# Notes on variable time normalisation and same-excess runs

**The statement under comment.** A reaction turns A and B into products. If its rate factorises as $g(t)^n f(x)$, with $x$ the extent of reaction, then runs that differ in $g$ coincide when $x$ is plotted against $\tau=\int g^n\,dt$, and a wrong exponent separates them. If all concentration factors are moved into the abscissa, the plot is a straight line of slope $k$. Runs of equal excess coincide after a shift in time, provided that the catalyst is constant and the products do not act on the rate.

## Comment 1. On "extent" and on units

The reaction is A + B → P + W at constant volume and temperature. The extent $x$ is the concentration of A consumed since the start of the run, so $x(0)=0$ and

$$A=a_0-x,\qquad B=b_0-x,\qquad P=P_0+x,\qquad W=W_0+x .$$

Every concentration is divided by 1 mol/L and is therefore a pure number. Then $g^m$ is a pure number for any real $m$, each $\tau$ is a time, and each rate constant has the unit 1/time.

## Comment 2. On "coincide"

Premises: $dx/dt=g(t)^n f(x)$, where $g$ and $f$ are continuous and positive over the range considered, and $f$ is the same function in all runs. Define $\tau_n(t)=\int_0^t g^n\,dt'$. Since $d\tau_n/dt=g^n>0$, the chain rule gives

$$\frac{dx}{d\tau_n}=\frac{dx/dt}{d\tau_n/dt}=f(x),\qquad\text{hence}\qquad \tau_n=\int_0^x\frac{dx'}{f(x')} .$$

The right side contains nothing that belongs to a particular run. It increases strictly with $x$, so each $\tau_n$ fixes one $x$, and the runs coincide.

The premise of a shared $f$ restricts the choice of runs. Take the rate $kA^aB^bC^c$ with catalyst concentration $C$. If $b_0$ alone is varied, then $g=B$, $n=b$ and $f=kC^c(a_0-x)^a$, which is shared. If $a_0$ is varied as well, $f$ differs from run to run, and the factor $A^a$ must also go into the abscissa.

## Comment 3. On "a wrong exponent separates them"

Try an exponent $m$ and plot against $\tau_m=\int g^m\,dt$. Because $x$ increases strictly with time, $g$ in run $i$ can be written as a function $\hat g_i(x)$ of the extent. With $dt=dx/(g^n f)$,

$$\tau_m^{(i)}(x)=\int_0^x\frac{\hat g_i(x')^{\,m-n}}{f(x')}\,dx' .$$

Two runs coincide over a range of $x$ if and only if these integrals agree for every $x$ in it. Differentiation with respect to $x$ turns this into $\hat g_1^{\,m-n}=\hat g_2^{\,m-n}$. Either $m=n$, or $\hat g_1(x)=\hat g_2(x)$ throughout.

The order is thus identified under one further premise: at some common extent the runs must have different $g$. Two runs with different $b_0$ meet it for $g=B$, since their values of $B$ differ by the same amount at every common $x$.

The integral also gives the direction of the misfit. Let run 2 have the larger $\hat g$ at every $x$. If $m>n$, run 2 lies at larger $\tau_m$ than run 1; if $m<n$, it lies at smaller $\tau_m$.

## Comment 4. On "a straight line of slope $k$"

Let $dx/dt=k\,w$ with $w=A^aB^bC^c$. Integration from the start gives

$$x=k\tau,\qquad \tau=\int_0^t w\,dt' .$$

This step uses $dx/dt=kw$ and no special form of $w$.

Does straightness in turn prove the exponents? With trial exponents $a',b',c'$ the local slope is

$$\frac{dx}{d\tau'}=k\,A^{\alpha}B^{\beta}C^{\,c-c'},\qquad \alpha=a-a',\quad \beta=b-b' .$$

Let $C$ be constant and write $B=A+e$ with the excess $e=b_0-a_0$. The slope is constant along the run if and only if the logarithmic derivative with respect to $A$ vanishes:

$$\frac{\alpha}{A}+\frac{\beta}{A+e}=\frac{(\alpha+\beta)A+\alpha e}{A(A+e)}=0 .$$

For this to hold over an interval of $A$, both $\alpha+\beta=0$ and $\alpha e=0$ are needed. Three consequences follow.

- If $e\neq0$, a straight line implies $a'=a$ and $b'=b$.
- If $e=0$, it implies $a'+b'=a+b$ and leaves the separate orders open.
- The exponent $c$ does not affect straightness at constant $C$. It follows from a second run at another $C$: the slopes agree if and only if $c'=c$.

## Comment 5. On the trapezoid rule

Samples at spacing $h$ give $w$ at $t_j=jh$, and $\tau$ is replaced by the trapezoid sum $\hat\tau$. Let $w$ be twice continuously differentiable. On one panel, with $t$ counted from its left end, two integrations by parts give

$$\int_0^h\frac{t(h-t)}{2}\,w''\,dt=-\int_0^h\frac{h-2t}{2}\,w'\,dt=\frac h2\,[w(0)+w(h)]-\int_0^h w\,dt .$$

The boundary term of the first integration vanishes because $t(h-t)$ is zero at both ends. The right side is the trapezoid value minus the true integral. The weight $t(h-t)/2$ is nonnegative and integrates to $h^3/12$, so by the mean value theorem for integrals the panel error is $h^3w''(\zeta_j)/12$ for some $\zeta_j$ in the panel. Summation over $N$ panels gives

$$E=\hat\tau-\tau=\frac{h^2}{12}\sum_{j=1}^{N}h\,w''(\zeta_j).$$

The sum is a Riemann sum for $\int w''\,dt$. At fixed end time $t_N=Nh$,

$$\lim_{h\to0}\frac{E}{h^2}=\frac{w'(t_N)-w'(0)}{12}.$$

One panel therefore contributes an error of order $h^3$, and the whole abscissa has an error of order $h^2$. The line from the origin to the last point has the slope

$$\hat k=\frac{x(t_N)}{\hat\tau}=k\,\frac{\tau}{\tau+E},$$

which lies below $k$ when $E>0$.

## Comment 6. On "coincide after a shift in time"

Two runs have equal $e$ and equal, constant $C$, but run 2 starts at the lower value $a_0-\delta$. Since $B=A+e$,

$$\frac{dA}{dt}=-F(A),\qquad F(A)=kA^a(A+e)^bC^c>0,$$

with the same $F$ in both runs. Let run 1 reach $A=a_0-\delta$ at time $t_s$. From then on, the time needed to reach a lower value $A$ is

$$t=\int_A^{a_0-\delta}\frac{dA'}{F(A')}$$

in either run. The integral decreases strictly as $A$ rises, so it fixes $A$, and $A_1(t+t_s)=A_2(t)$.

The ordinate here is the remaining concentration $A$. In terms of extent the same result reads $x_1(t+t_s)=x_2(t)+\delta$, so a plot of extent needs a vertical shift too.

## Comment 7. On the two provisos

*Catalyst decay.* Let the rate be $C(t)^cG(A)$ with $c>0$ and $G>0$, and let $C$ be the same positive, strictly decreasing function of the time since the start in each run. Starting from the matched concentration,

$$\int_{A_2}^{a_0-\delta}\frac{dA'}{G}=\int_0^tC^c\,dt',\qquad \int_{A_1}^{a_0-\delta}\frac{dA'}{G}=\int_{t_s}^{t_s+t}C^c\,dt' .$$

The first right side is larger for every $t>0$, so $A_2(t)<A_1(t+t_s)$. Plotted against $\int C^c\,dt$ instead of $t$, the runs coincide again after a shift of that abscissa.

*Product action.* Let both runs start without products and let $C$ be constant. At equal $A$, run 1 contains $\delta$ more of each product. If the products lower the rate, run 2 is faster at every common $A$, and again $A_2(t)<A_1(t+t_s)$.

The sign of the gap therefore does not tell these two causes apart. A third run does: it starts like run 2, with $\delta$ of each product added. If product action is the sole cause, run 3 has the composition of run 1 at every common $A$ and coincides with shifted run 1. If decay is the sole cause, the added products change nothing and run 3 coincides with run 2.

## Comment 8. An esterification followed by NMR

A model of the acid-catalysed reaction of acetic acid (A) with ethanol (B) to ester (P) and water (W) is given the assumed rate law

$$\frac{dx}{dt}=k\,C\left(AB-\frac{PW}{K}\right),$$

with assumed $k$ = 0.002 s⁻¹ and $K$ = 4. The catalyst concentration is constant. NMR integration is taken to return the concentrations without noise every 600 s. The reverse term makes the products act on the rate.

**Solving the model.** Let ester and water start equal, so $P=W=S-A$ with constant $S=A+P$. Then $dA/dt=-kC\,F(A)$, where now

$$F(A)=A(A+e)-\frac{(S-A)^2}{K}=\left(1-\frac1K\right)A^2+\left(e+\frac{2S}{K}\right)A-\frac{S^2}{K}.$$

For $K>1$ the roots $A_+>0>A_-$ are

$$A_\pm=\frac{-(e+2S/K)\pm\sqrt D}{2(1-1/K)},\qquad D=e^2+\frac{4S(S+e)}{K}.$$

With $z=kCt$ and $(1-1/K)(A_+-A_-)=\sqrt D$, partial fractions give

$$\frac{d}{dz}\ln\frac{A-A_+}{A-A_-}=-\sqrt D,\qquad A=\frac{A_+-A_-\rho}{1-\rho},\qquad \rho=\frac{A(0)-A_+}{A(0)-A_-}\,e^{-\sqrt D\,z}.$$

**Catalyst order.** Run 1 has $a_0$ = 2, $b_0$ = 3, $C$ = 0.05 and no products at the start. Run 4 differs in $C$ = 0.1. Here $g=C$, $n=1$, and $f$ includes the reverse term, so Comment 2 applies until equilibrium. The acid falls to $A$ = 1 after 3010 s in run 1 and 1500 s in run 4. The abscissa $Ct$ is 150 s in the first and 150 s in the second. With the trial order 1/2, the abscissas $\sqrt C\,t$ are 672 s and 475 s. The run with more catalyst lies at the smaller value, as Comment 3 requires for $m<n$.

**Full normalisation.** For run 1 the weight is $w=C\,F(A)$, and $dw/dt=-kC^2F\,F'$. Ten panels end at 6000 s, where $A$ = 0.667. The trapezoid slope is $\hat k$ = 0.001988 s⁻¹; with half the spacing it is 0.001997 s⁻¹. The errors of the abscissa are 4.18 s and 1.05 s, in the ratio 3.99. The limit formula of Comment 5 predicts 4.20 s for the wider spacing.

If the reverse term is left out of the abscissa, the local slope against $\int CAB\,dt$ is $k[1-PW/(KAB)]$. It starts at $k$ and has fallen to 0.00120 s⁻¹ at the last sample, so the plot is not straight.

**Same excess.** Run 2 starts with acid and alcohol each lower by $\delta$ = 0.5. Run 3 starts like run 2, with $\delta$ of ester and of water added. Run 1 reaches the starting acid concentration of run 2 at $t_s$ = 1060 s. The acid concentrations in mol/L are then:

| $t$ / s | Run 1 at $t+t_s$ | Run 2 at $t$ | Run 3 at $t$ |
|---|---|---|---|
| 0 | 1.50 | 1.50 | 1.50 |
| 3000 | 0.845 | 0.812 | 0.845 |
| 6000 | 0.607 | 0.538 | 0.607 |

Run 2 falls below shifted run 1, and run 3 coincides with it. In this model the gap therefore comes from the products, through the reverse reaction, and not from loss of catalyst.

Time $t$ runs along the horizontal axis of the plot, and the acid concentration is shown for the three runs at fixed $C$ = 0.05, $e$ = 1, $k$ = 0.002 s⁻¹ and $K$ = 4. The points of run 3, spaced by 600 s, lie on the curve of shifted run 1, while run 2 starts from the same concentration and falls below it.

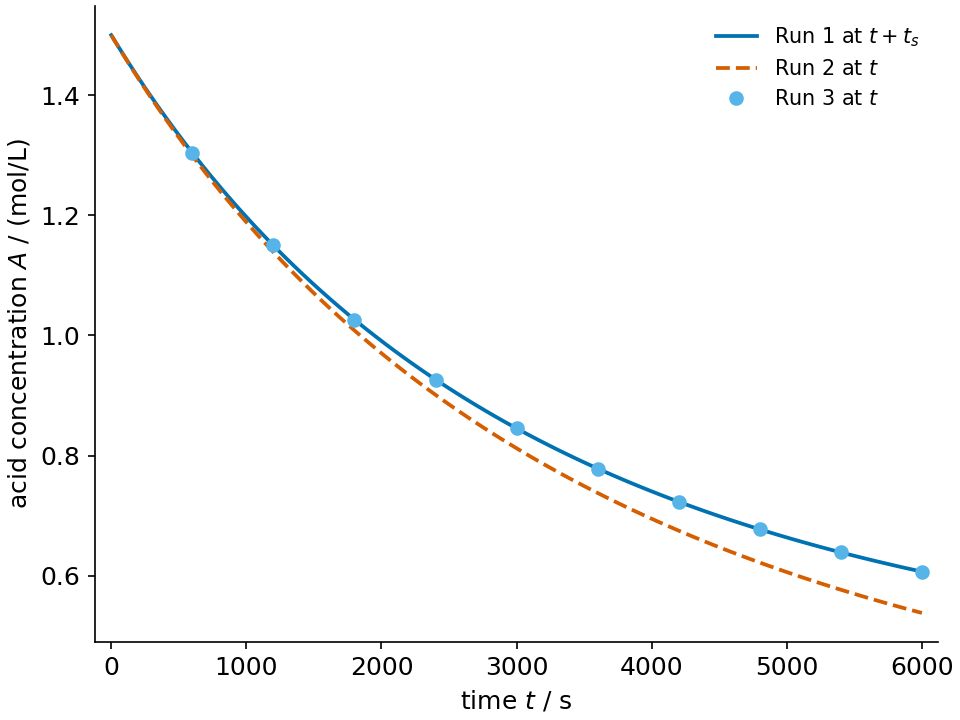

